\section{Retention tail from a Gaussian spread of thermal stability}
\label{app:tail}

\subsection{Conventions and result}

A memory cell stores its bit behind an energy barrier $E_b$, and its thermal stability is $\Delta=E_b/(k_BT)$ at a fixed temperature $T$. The premise for a single cell is escape from the written state at the constant rate $f_0e^{-\Delta}$, with one attempt frequency $f_0$ for all cells. A failure is a first escape before the time $t$. With
\begin{equation}
x=f_0t,\qquad L=\ln x,\qquad u=xe^{-\Delta},
\label{eq:defs}
\end{equation}
the failure probability of one cell is $1-e^{-u}$, and $u$ is the integrated escape rate. Across the array $\Delta$ is Gaussian with mean $D$ and standard deviation $s>0$. The mean failure probability is therefore
\begin{equation}
P=\int_{-\infty}^{\infty}\frac{e^{-(\Delta-D)^2/(2s^2)}}{s\sqrt{2\pi}}
\left[1-\exp\!\left(-xe^{-\Delta}\right)\right]d\Delta .
\label{eq:P}
\end{equation}
The result to be derived is
\begin{equation}
P=P_1(1-\varepsilon),\qquad P_1=f_0t\,\exp\!\left(-D+\frac{s^2}{2}\right),
\label{eq:result}
\end{equation}
where the relative error $\varepsilon>0$ is controlled by the margin
\begin{equation}
m=D-s^2-\ln(f_0t).
\label{eq:margin}
\end{equation}
The early law $P\simeq P_1$ holds when $m$ is large compared with $s$ and also large compared with 1. The first requirement protects against the width of the distribution. The second remains when the distribution is narrow, because even identical cells follow a linear law only while $u$ is small.

Below, $\varphi(z)=e^{-z^2/2}/\sqrt{2\pi}$ is the standard normal density and $\Phi$ its cumulative distribution.

\subsection{First derivation: reweighting the cells}

\paragraph{The leading term.} Write $1-e^{-u}=u\,g(u)$ with
\begin{equation}
g(u)=\frac{1-e^{-u}}{u}=\int_0^1e^{-uv}\,dv .
\label{eq:g}
\end{equation}
The factor $u$ contributes $xe^{-\Delta}$ to the integrand of Eq.~(\ref{eq:P}). Completing the square in the combined exponent gives
\begin{equation}
-\frac{(\Delta-D)^2}{2s^2}-\Delta
=-\frac{(\Delta-D+s^2)^2}{2s^2}-D+\frac{s^2}{2}.
\label{eq:square}
\end{equation}
The weight $e^{-\Delta}$ thus turns the Gaussian into another Gaussian of the same width, centred at $D-s^2$, and multiplies it by $e^{-D+s^2/2}$. Setting $\Delta=D-s^2+sz$ yields
\begin{equation}
P=P_1\int_{-\infty}^{\infty}\varphi(z)\,g(u_z)\,dz,\qquad u_z=e^{-m-sz}.
\label{eq:tilt}
\end{equation}
Since $\varphi$ integrates to 1, the error in Eq.~(\ref{eq:result}) is
\begin{equation}
\varepsilon=\int_{-\infty}^{\infty}\varphi(z)\,[1-g(u_z)]\,dz .
\label{eq:eps}
\end{equation}

\paragraph{An upper bound on the error.} From Eq.~(\ref{eq:g}), $1-g(u)=\int_0^1(1-e^{-uv})\,dv$. This function is positive, increases with $u$, and is smaller than both 1 and $u/2$. Hence $0<\varepsilon<B$, where $B$ is the mean of $\min(1,u_z/2)$. With $m'=m+\ln2$ one has $u_z/2=e^{-m'-sz}$, which reaches 1 at $z=-m'/s$. Integrating the two parts separately, and completing the square in the second, gives
\begin{equation}
B=\Phi\!\left(-\frac{m'}{s}\right)
+e^{-m'+s^2/2}\,\Phi\!\left(\frac{m'}{s}-s\right).
\label{eq:B}
\end{equation}
For $m>0$ this can be reduced to a simple condition. Let $a=m'/s$ and use $\Phi(-y)\le\frac12e^{-y^2/2}$ for $y\ge0$. If $s\le a$, then $s^2\le m'$, and the second term of Eq.~(\ref{eq:B}) is at most $e^{-m'/2}$. If $s>a$, it is at most
\begin{equation}
\frac12\exp\!\left[-as+\frac{s^2}{2}-\frac{(s-a)^2}{2}\right]=\frac12e^{-a^2/2}.
\end{equation}
In both cases, since $m'>m$,
\begin{equation}
\varepsilon<e^{-m^2/(2s^2)}+e^{-m/2}\qquad(m>0).
\label{eq:simple}
\end{equation}
A margin that is large on the scale of $s$ and on the scale of 1 is therefore sufficient.

\paragraph{A lower bound on the error.} For $z\le-m/s$ one has $u_z\ge1$, so $1-g(u_z)\ge1-g(1)=1/e$. For $z\le0$, an event of probability $1/2$, one has $u_z\ge e^{-m}$. It follows that
\begin{equation}
\varepsilon\ge\frac1e\,\Phi\!\left(-\frac ms\right),\qquad
\varepsilon\ge\frac12\left[1-g(e^{-m})\right].
\label{eq:lower}
\end{equation}
A small $\varepsilon$ needs a large $m/s$ by the first inequality and a large $m$ by the second. The two requirements are therefore necessary as well as sufficient. At $m=0$ the error is at least $1/(2e)$.

\paragraph{Which cells cause the failures.} Call a cell spent if $\Delta<L$. It then has $u>1$ and has failed with a probability above $1-1/e$. By Eq.~(\ref{eq:tilt}), a fraction $\Phi(-m/s)$ of the linear estimate $P_1$ comes from spent cells, which $P_1$ counts with $u$ instead of a probability below 1. This fraction passes $1/2$ when $L$ passes $D-s^2$.

The actual failures follow from a capped count, the mean of $\min(1,u)$:
\begin{equation}
S=\Phi\!\left(-\frac{D-L}{s}\right)+P_1\,\Phi\!\left(\frac ms\right).
\label{eq:S}
\end{equation}
The first term belongs to the spent cells and the second to the others. Because $1-e^{-u}$ is concave and increasing, it lies between $(1-1/e)\min(1,u)$ and $\min(1,u)$, so that $(1-1/e)S\le P\le S$. Put $k=(D-L)/s$ and
\begin{equation}
M(y)=\frac{\Phi(-y)}{\varphi(y)}=\int_0^\infty e^{-yv-v^2/2}\,dv ,
\end{equation}
which decreases with $y$. Since $P_1=e^{-ks+s^2/2}=\varphi(k)/\varphi(s-k)$ and $m/s=k-s$,
\begin{equation}
S=\varphi(k)\,[M(k)+M(s-k)].
\end{equation}
The spent cells supply the larger part of $S$ when $k<s/2$, that is, when $L>D-s^2/2$. At this point $P_1=1$. Two thresholds must therefore be kept apart. Near $L=D-s^2$ the linear law has already lost its basis. Spent cells take over the capped count later, at $L=D-s^2/2$.

\subsection{Second derivation: a contour integral in the moment order}

\paragraph{Transform of the single-cell law.} For $0<\mathrm{Re}\,q<1$, integration by parts gives the Mellin transform
\begin{equation}
\int_0^\infty(1-e^{-u})\,u^{-q-1}\,du
=\frac1q\int_0^\infty e^{-u}u^{-q}\,du=\frac{\Gamma(1-q)}{q}.
\label{eq:mellin}
\end{equation}
The boundary terms vanish in this strip, because $1-e^{-u}$ behaves as $u$ at small $u$ and tends to 1 at large $u$. Mellin inversion then yields
\begin{equation}
1-e^{-u}=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{\Gamma(1-q)}{q}\,u^q\,dq,
\qquad 0<c<1 .
\label{eq:inv}
\end{equation}

\paragraph{Moments of the escape factor.} The array average needs $\mu(q)=\langle e^{-q\Delta}\rangle$. Differentiation gives $\mu'(q)=-\langle\Delta e^{-q\Delta}\rangle$. For a Gaussian variable, integration by parts gives $\langle(\Delta-D)h(\Delta)\rangle=s^2\langle h'(\Delta)\rangle$ for smooth $h$ whose product with the density vanishes at infinity. With $h=e^{-q\Delta}$,
\begin{equation}
\mu'(q)=(-D+qs^2)\,\mu(q),\qquad \mu(0)=1,
\end{equation}
and hence
\begin{equation}
\mu(q)=\exp\!\left(-qD+\frac{q^2s^2}{2}\right).
\label{eq:mu}
\end{equation}
On the vertical line in Eq.~(\ref{eq:inv}) the gamma function decays exponentially, and $\langle u^c\rangle$ is finite. The average and the contour integral may therefore be exchanged:
\begin{equation}
P=\frac1{2\pi i}\int_{c-i\infty}^{c+i\infty}\frac{\Gamma(1-q)}{q}
\exp\!\left[-q(D-L)+\frac{q^2s^2}{2}\right]dq .
\label{eq:contour}
\end{equation}

\paragraph{The pole gives the early law.} Move the line to $\mathrm{Re}\,q=1+b$ with $0<b<1$. The horizontal connections vanish at infinity, because the last factor decays there as $e^{-s^2(\mathrm{Im}\,q)^2/2}$. The move crosses one pole, at $q=1$, where $\Gamma(1-q)$ has residue $-1$. A shift to the right subtracts the residue of the integrand, so the pole contributes
\begin{equation}
+\exp\!\left[-(D-L)+\frac{s^2}{2}\right]=f_0t\,\exp\!\left(-D+\frac{s^2}{2}\right)=P_1 .
\end{equation}
This is the result of Eq.~(\ref{eq:result}). The integral along the new line equals $-\varepsilon P_1$.

\paragraph{The remaining integral.} On the new line set $q=1+b+iy$. The recurrence $\Gamma(w+1)=w\Gamma(w)$ with $w=-b-iy$ gives $|\Gamma(w)|\le\Gamma(1-b)/b$, and $|q|\ge1+b$. The Gaussian integral over $y$ supplies $\sqrt{2\pi}/s$. Dividing by $P_1$ and inserting $D-L=m+s^2$, one finds
\begin{equation}
\varepsilon\le C_b=\frac{\Gamma(1-b)}{b(1+b)\,s\sqrt{2\pi}}
\exp\!\left(-bm+\frac{b^2s^2}{2}\right).
\label{eq:C}
\end{equation}
For $0<m\le s^2/2$ the choice $b=m/s^2$ minimises the exponent and makes the exponential factor $e^{-m^2/(2s^2)}$. The margin is then measured in units of $s$. For $m>s^2/2$ the choice $b=1/2$ makes this factor smaller than $e^{-m/4}$. The two requirements on $m$ reappear without any splitting of the cells into groups.

\paragraph{Saddle and pole.} On the real axis the exponent in Eq.~(\ref{eq:contour}) has its minimum at
\begin{equation}
q_*=\frac{D-L}{s^2}=1+\frac{m}{s^2}.
\end{equation}
For $m>0$ the saddle lies to the right of the pole at $q=1$, and a line drawn from the original strip to the saddle collects $P_1$. For $-s^2<m<0$ the saddle lies inside the strip $0<q_*<1$. The line then passes through it without crossing a pole, and
\begin{equation}
P\le\frac{\Gamma(1-q_*)}{q_*\,s\sqrt{2\pi}}\,e^{-(D-L)^2/(2s^2)} .
\label{eq:weak}
\end{equation}
The exponential factor is now that of the Gaussian density at $\Delta=L$. It is smaller than $P_1$ by the factor $e^{-m^2/(2s^2)}$.

\subsection{Model array of pillars with a mean diameter of 20 nm}

Let the barrier be proportional to the pillar diameter $d$, as for a straight wall of fixed areal energy that spans the diameter of a layer of fixed thickness. A Gaussian diameter with mean $d_0$ and standard deviation $\sigma_d$ then gives a Gaussian $\Delta$ with
\begin{equation}
s=D\,\frac{\sigma_d}{d_0}.
\end{equation}
The model takes $d_0=$ 20 nm and the assumed values $\sigma_d=$ 1.5 nm, $D=$ 60 and $f_0=$ 1 ns$^{-1}$. These give $s=$ 4.50 and $D-s^2=$ 39.75. The cells that carry $P_1$ are centred at the diameter $d_0(1-s^2/D)=$ 13.2 nm.

The table compares the early law with the integral of Eq.~(\ref{eq:P}) at three storage times. It lists negative decimal logarithms, so a larger entry means a smaller quantity.

\begin{center}
\begin{tabular}{lccccc}
\hline
Storage time & $L$ & $-\log_{10}P_1$ & $-\log_{10}P$ & $-\log_{10}\varepsilon$ & $-\log_{10}B$\\
\hline
1 s & 20.72 & 12.66 & 12.66 & 4.49 & 4.44\\
3600 s & 28.91 & 9.10 & 9.11 & 2.02 & 1.93\\
3650 days & 40.29 & 4.16 & 4.47 & 0.29 & 0.24\\
\hline
\end{tabular}
\end{center}

At the shortest time the margin exceeds $4s$. A margin of $4s$ lasts until $t=$ 2.8 s, and the margin vanishes at 2120 days. At the longest time $L$ lies between $D-s^2$ and $D-s^2/2$, and the ratio $P/P_1$ is 0.490. In this model the early law therefore overstates the failures at the longest time, although $P_1$ is still below 1.

The plot below shows the bounds $S/P_1$ and $1-B$ on the ratio $P/P_1$ against the storage time, for $D=$ 60, $s=$ 4.50 and $f_0=$ 1 ns$^{-1}$, with the three values from the full integral as points. The two bounds start together near 1 and fall gradually, so the early law already overstates the failures visibly before the margin vanishes at the marked time.

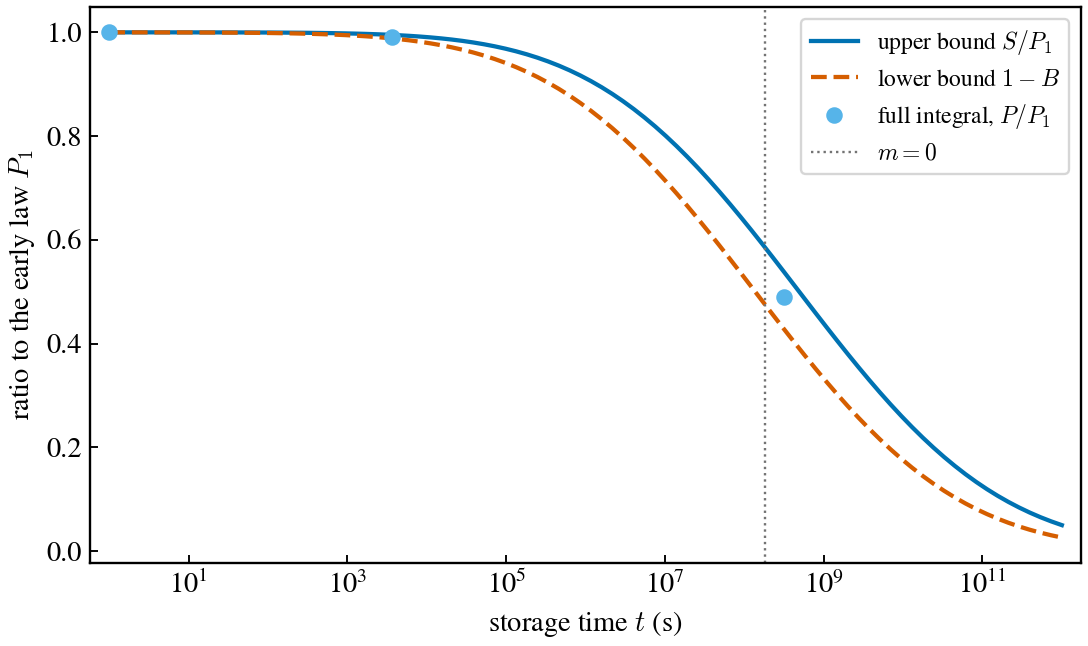

\subsection{What each route assumes}

\paragraph{Premises shared by both routes.} Each cell has a constant escape rate, all cells have the same $f_0$ and $T$, and $\Delta$ is Gaussian over the whole real line. Statistical independence of the cells is not needed, because the mean of a sum is the sum of the means. The Gaussian contains cells with $\Delta<0$, which have no barrier. Their contribution to $P$ is at most $\Phi(-D/s)$. In the model array the negative decimal logarithm of this bound is 40.1, against 12.7 for $P$ at the shortest time.

The definition of failure as a first escape is also shared. If a cell may return, with equal rates in both directions, the probability of finding it in the wrong state is $\frac12(1-e^{-2u})$. The array mean becomes $\frac12P(2x)$. Its early law is again $P_1$, since $P_1$ is proportional to $x$, but the margin that controls the error is reduced by $\ln2$.

\paragraph{The reweighting route.} This derivation uses real integrals, the completed square of Eq.~(\ref{eq:square}) and elementary bounds on $g$. The bounds of Eqs.~(\ref{eq:B}) and~(\ref{eq:lower}) hold for every $s>0$ and enclose the error from both sides. For another distribution of $\Delta$ with finite $\langle e^{-\Delta}\rangle$, the same reweighting gives the leading term $x\langle e^{-\Delta}\rangle$. The shifted centre $D-s^2$ and the form of $B$ are specific to the Gaussian.

\paragraph{The contour route.} This derivation assumes Mellin inversion, the exchange of average and contour integral, and moments $\mu(q)$ that are analytic from the original strip to beyond $q=1$. The Gaussian satisfies the last condition, since Eq.~(\ref{eq:mu}) is entire. The bound of Eq.~(\ref{eq:C}) also uses the Gaussian decay along the line, and for fixed $m$ and $b$ its prefactor grows as $1/s$ when $s$ tends to zero. In that limit the bound of Eq.~(\ref{eq:B}) remains finite. In return, the contour shows the change of regime as the passage of the saddle $q_*$ through the pole at $q=1$, which happens at $\ln(f_0t)=D-s^2$.